# Troullier–Martins: what if the level is not at the reference energy?

The Troullier–Martins construction uses one reference energy $E$. This page drops the assumption that the orbital in the solid sits at $E$. Hartree atomic units are used in the formulas, and $V$ is the screened potential.

## Where the assumption enters

Inside the core radius $r_c$ the radial function is

$$u(r)=r^{l+1}e^{p(r)},\qquad p(r)=\sum_{k=0}^{6}c_{2k}r^{2k}.$$

Inserting it into $u''=[l(l+1)/r^2+2(V-E)]u$ gives

$$V=E+\frac{(l+1)p'}{r}+\frac{p''+p'^2}{2}.$$

**This is where $E$ enters.** Expanding about $r=0$,

$$V=E+(2l+3)c_2+2\left[c_2^2+(2l+5)c_4\right]r^2+\dots,$$

so $V''(0)=0$ means $c_2^2+(2l+5)c_4=0$.

The seven coefficients meet seven conditions:

- **Five from continuity.** $p,p',\dots,p''''$ match the true orbital at $r_c$. The third derivative, for example, is
$$p'''=2V'+2(l+1)\left(\frac{p'}{r^2}-\frac{p''}{r}\right)-2p'p''.$$
- **One from the norm.** $\int_0^{r_c}u^2dr$ equals its true value.
- **One from zero curvature.**

Now let the level lie at $E+\delta$ in the same $V$. Its own expansion coefficients are $\gamma_2=c_2-\delta/(2l+3)$ and $\gamma_4=-\gamma_2^2/(2l+5)$. The zero-curvature relation therefore survives the shift. What has to be checked is the logarithmic derivative at $r_c$.

## The first correction

Scale the regular solution at energy $\varepsilon$ to $u(r_c)=1$, and define

$$D(\varepsilon)=u'(r_c),\qquad Q(r)=\int_0^r u^2\,ds.$$

With a dot for $\partial/\partial\varepsilon$, the radial equation gives $(u\dot u'-u'\dot u)'=-2u^2$. Integrate from 0 and use $\dot u(r_c)=0$:

$$\dot D=-2Q(r_c).$$

Continuity and the norm condition make $D$ and $\dot D$ agree for the true and pseudo atoms at $E$. The error thus starts at second order.

For $u$ without nodes in $0<r\le r_c$, the same integral taken up to $r$ gives $(\dot u/u)'=-2Q/u^2$, hence

$$\frac{\dot u}{u}=2\int_r^{r_c}\frac{Q}{u^2}\,ds.$$

Differentiating $\dot D$ and exchanging the order of integration,

$$\ddot D=-4\int_0^{r_c}u\dot u\,dr=-8K,\qquad K=\int_0^{r_c}\frac{Q^2}{u^2}\,dr.$$

The mismatch is therefore

$$D_{\rm ps}(E+\delta)-D_{\rm true}(E+\delta)=-4\delta^2(K_{\rm ps}-K_{\rm true})+O(\delta^3).$$

To read it as an energy, define $\eta$ by $D_{\rm true}(E+\delta+\eta)=D_{\rm ps}(E+\delta)$. Dividing by the slope $-2Q(r_c)$,

$$\boxed{\eta=\frac{2\delta^2\,(K_{\rm ps}-K_{\rm true})}{Q(r_c)}+O(\delta^3)}$$

## Size for a model of O 2p in alpha-quartz

**Model.** Inside $r_c$ the crystal potential is taken to differ from the atomic one by a constant, which is absorbed into $\delta$. The true potential there is $-Z/r$, with an assumed effective charge $Z=4.5$. We also assume $r_c=1.4$ bohr and an offset $\delta=3$ eV of the crystal level. The result belongs to this model.

The true 2p function is proportional to $r^2e^{-Zr/2}$. With $x=r/r_c$, $t=x^2$ and $s=Zr_c/2$, its exponent is $-s\sqrt t$ up to a constant. All five continuity conditions are met by

$$p=-s\,T(t)+(t-1)^5(A+Bt),\qquad T(t)=\sum_{n=0}^{4}\binom{1/2}{n}(t-1)^n.$$

Write $b=c_2r_c^2$, and let $\tau_1,\tau_2$ be the coefficients of $t,t^2$ in $T$. Zero curvature for $l=1$ then gives

$$A=\frac13\left[b+\tau_1s+\frac15\left(\tau_2s-\frac{b^2}{7}\right)\right],\qquad B=\frac13\left[2b-\frac{b^2}{7}+(2\tau_1+\tau_2)s\right].$$

The norm fixes $b$. For $b<0$ both $A$ and $B$ grow with $b$, so $p$ falls at each $x<1$ and the norm falls too. There is thus at most one negative root, and it is $b=-3.166$.

The plot below shows the true and pseudo radial functions at the reference energy, scaled to $u(r_c)=1$, for $Z=4.5$ and $r_c=1.4$ bohr. The pseudo function is smaller near the nucleus and slightly larger farther out, which keeps the norm equal, and the two curves merge smoothly towards $r_c$.

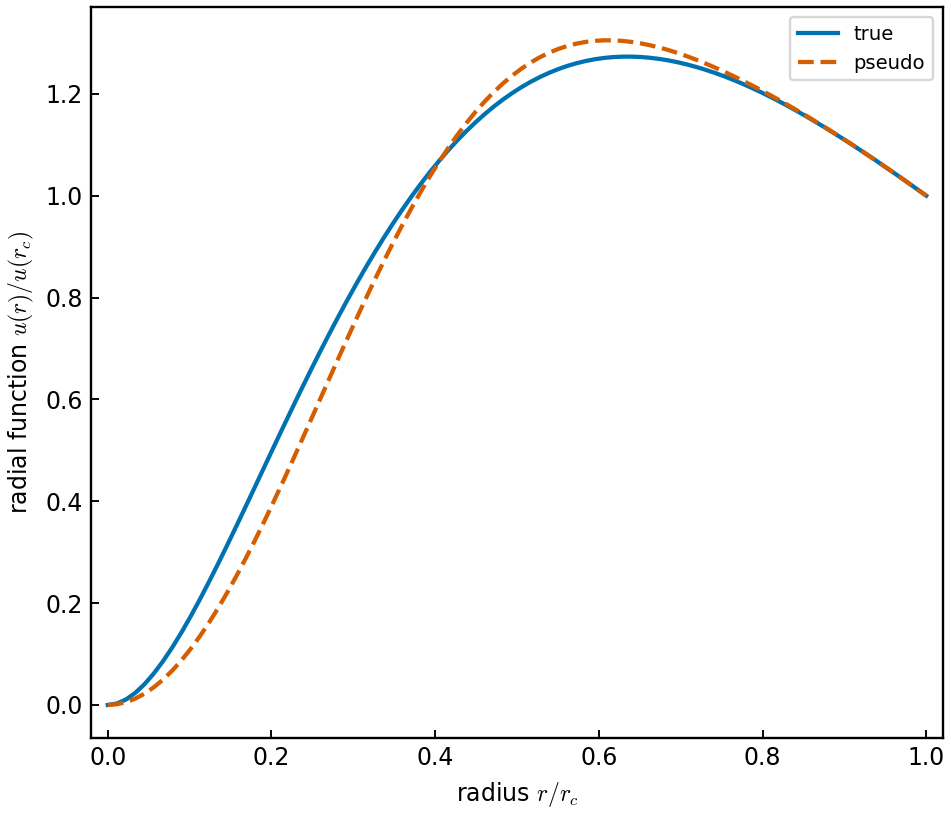

| Quantity | True | Pseudo |
|---|---|---|
| $Q(r_c)/r_c$ | 0.9918 | 0.9918 |
| $K/r_c^3$ | 0.1886 | 0.1846 |

The leading correction is

$$\eta=−5.24\ \text{meV}.$$

Its magnitude is below one percent of $\delta$. The negative sign means that, for a fixed logarithmic derivative at $r_c$, the pseudo level lies above the true one. Since $\eta\propto\delta^2$ at this order, levels equally far above and below $E$ get the same shift, and halving the offset divides it by four.